# Inferring nickel kinetics from Wagner numbers

## Problem

A model nickel sulfamate bath covers a flat panel at $y=0$, between insulating walls at $x=0$ and $x=L$. Fields are uniform along the third direction. The panel length is $L=$ 10 cm, the temperature 323 K, and $n=2$ electrons reduce each nickel ion.

Two runs give the amplitudes of the $\cos(\pi x/L)$ components: $\delta$ of the panel current density and $\Phi$ of the solution potential at height $H=$ 2 cm. All readings, including the conductivity $\kappa=$ 6.00 S/m, were made up for this exercise and rounded.

| Run | Mean current density $\bar i$ (A/m²) | $\delta$ (A/m²) | $\Phi$ (mV) |
|---|---:|---:|---:|
| A, about equilibrium | 0 | 0.100 | 1.19 |
| B, plating | 40.0 | 2.00 | 10.5 |

Find the exchange current density $i_0$ and the cathodic transfer coefficient $\alpha_c$. The ratio $Z=\Phi/\delta$ and $\kappa$ have assumed independent relative standard uncertainties $u_Z=$ 1 % and $u_\kappa=$ 1 %. The other inputs are taken as exact.

## Model and scaling

Cathodic current density $i$ and cathodic overpotential $\eta$ are counted positive. With uniform composition and no concentration overpotential, the model kinetics are

$$i=i_0\left[e^{\alpha_cF\eta/RT}-e^{-\alpha_aF\eta/RT}\right],\qquad \alpha_a+\alpha_c=n,$$

with both coefficients positive.

The metal is an equipotential, so a small change $\phi$ in solution potential at the panel equals the change in $\eta$. The change in $i$ is $\kappa\,\partial\phi/\partial y$. To first order, with $b=d\eta/di$ at $\bar i$ and $Y=y/L$,

$$\phi=\mathrm{Wa}\,\frac{\partial\phi}{\partial Y}\quad(Y=0),\qquad \mathrm{Wa}=\frac{\kappa b}{L}.$$

Differentiating the kinetics at $\eta=0$ gives $b=RT/(nFi_0)$. When the anodic term is dropped, $\eta=(RT/\alpha_cF)\ln(i/i_0)$ gives $b=RT/(\alpha_cF\bar i)$. Hence

$$\mathrm{Wa}_A=\frac{\kappa RT}{nFi_0L},\qquad \mathrm{Wa}_B=\frac{\kappa RT}{\alpha_cF\bar iL}.$$

The first is independent of current, the second of $i_0$.

## Inversion

The solution of Laplace's equation that meets the wall and panel conditions is

$$\phi=\frac{\delta L}{\kappa}\cos\frac{\pi x}{L}\left[\mathrm{Wa}\cosh\pi Y+\frac{\sinh\pi Y}{\pi}\right].$$

Setting $Y=h=H/L$ and solving for Wa,

$$\mathrm{Wa}=\frac{\kappa Z}{L\cosh\pi h}-\frac{\tanh\pi h}{\pi}.$$

The readings give $\mathrm{Wa}_A=$ 0.416 and $\mathrm{Wa}_B=$ 0.0844. The regime formulas then yield $i_0$ and $\alpha_c$.

## Error propagation

Since $b=L\,\mathrm{Wa}/\kappa$,

$$b=\frac{Z}{\cosh\pi h}-\frac{L\tanh\pi h}{\pi\kappa}.$$

Differentiation gives

$$\frac{db}{b}=(1+s)\frac{dZ}{Z}+s\frac{d\kappa}{\kappa},\qquad s=\frac{\tanh\pi h}{\pi\,\mathrm{Wa}}.$$

Both $i_0$ and $\alpha_c$ are proportional to $1/b$ in their own run, so each has relative uncertainty

$$u=\sqrt{(1+s)^2u_Z^2+s^2u_\kappa^2}.$$

This is 1.5 % for run A and 3.7 % for run B. The smaller Wa in run B makes $s$ larger. An error in $\kappa$ shifts both inferred parameters in the same direction.

## Answer

- $i_0=$ 2.01 ± 0.03 A/m²
- $\alpha_c=$ 0.495 ± 0.019

**Regime check.** In run A, the amplitude of $nF\eta/RT$ is $\delta/i_0=$ 0.050. In run B, the Tafel overpotential gives an anodic-to-cathodic term ratio $(i_0/\bar i)^{n/\alpha_c}=$ 6 × 10⁻⁶. The inferred parameters therefore satisfy the small-overpotential and Tafel premises used to obtain them.

The Wagner number from the full kinetics first rises above its equilibrium value, then falls and joins the Tafel line before the current density of run B. It is plotted against $\bar i$ for the inferred $i_0=$ 2.01 A/m² and $\alpha_c=$ 0.495, with $L=$ 10 cm, $T=$ 323 K and $\kappa=$ 6.00 S/m held fixed. Between the two regimes, neither limiting formula follows the full curve.

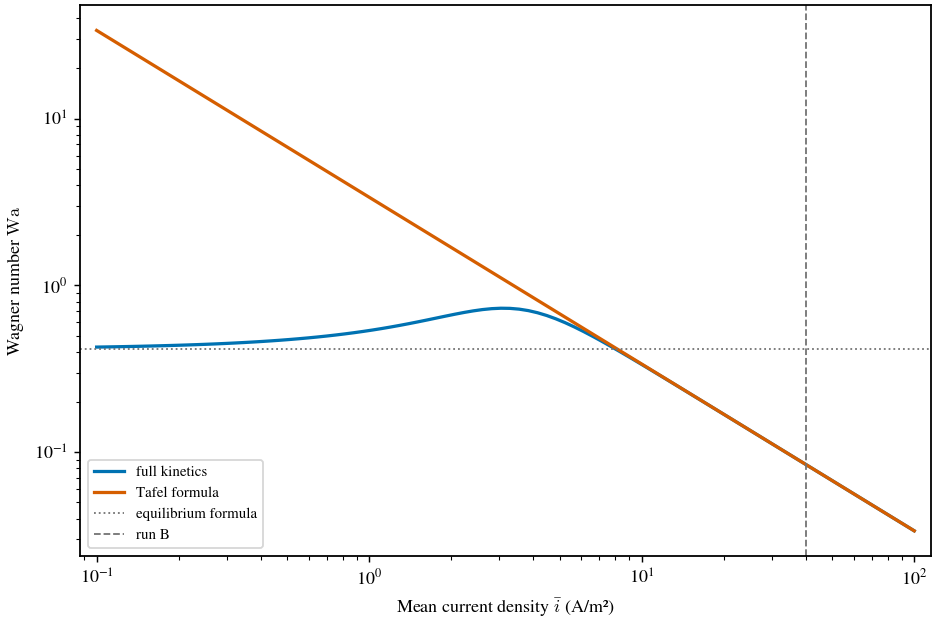

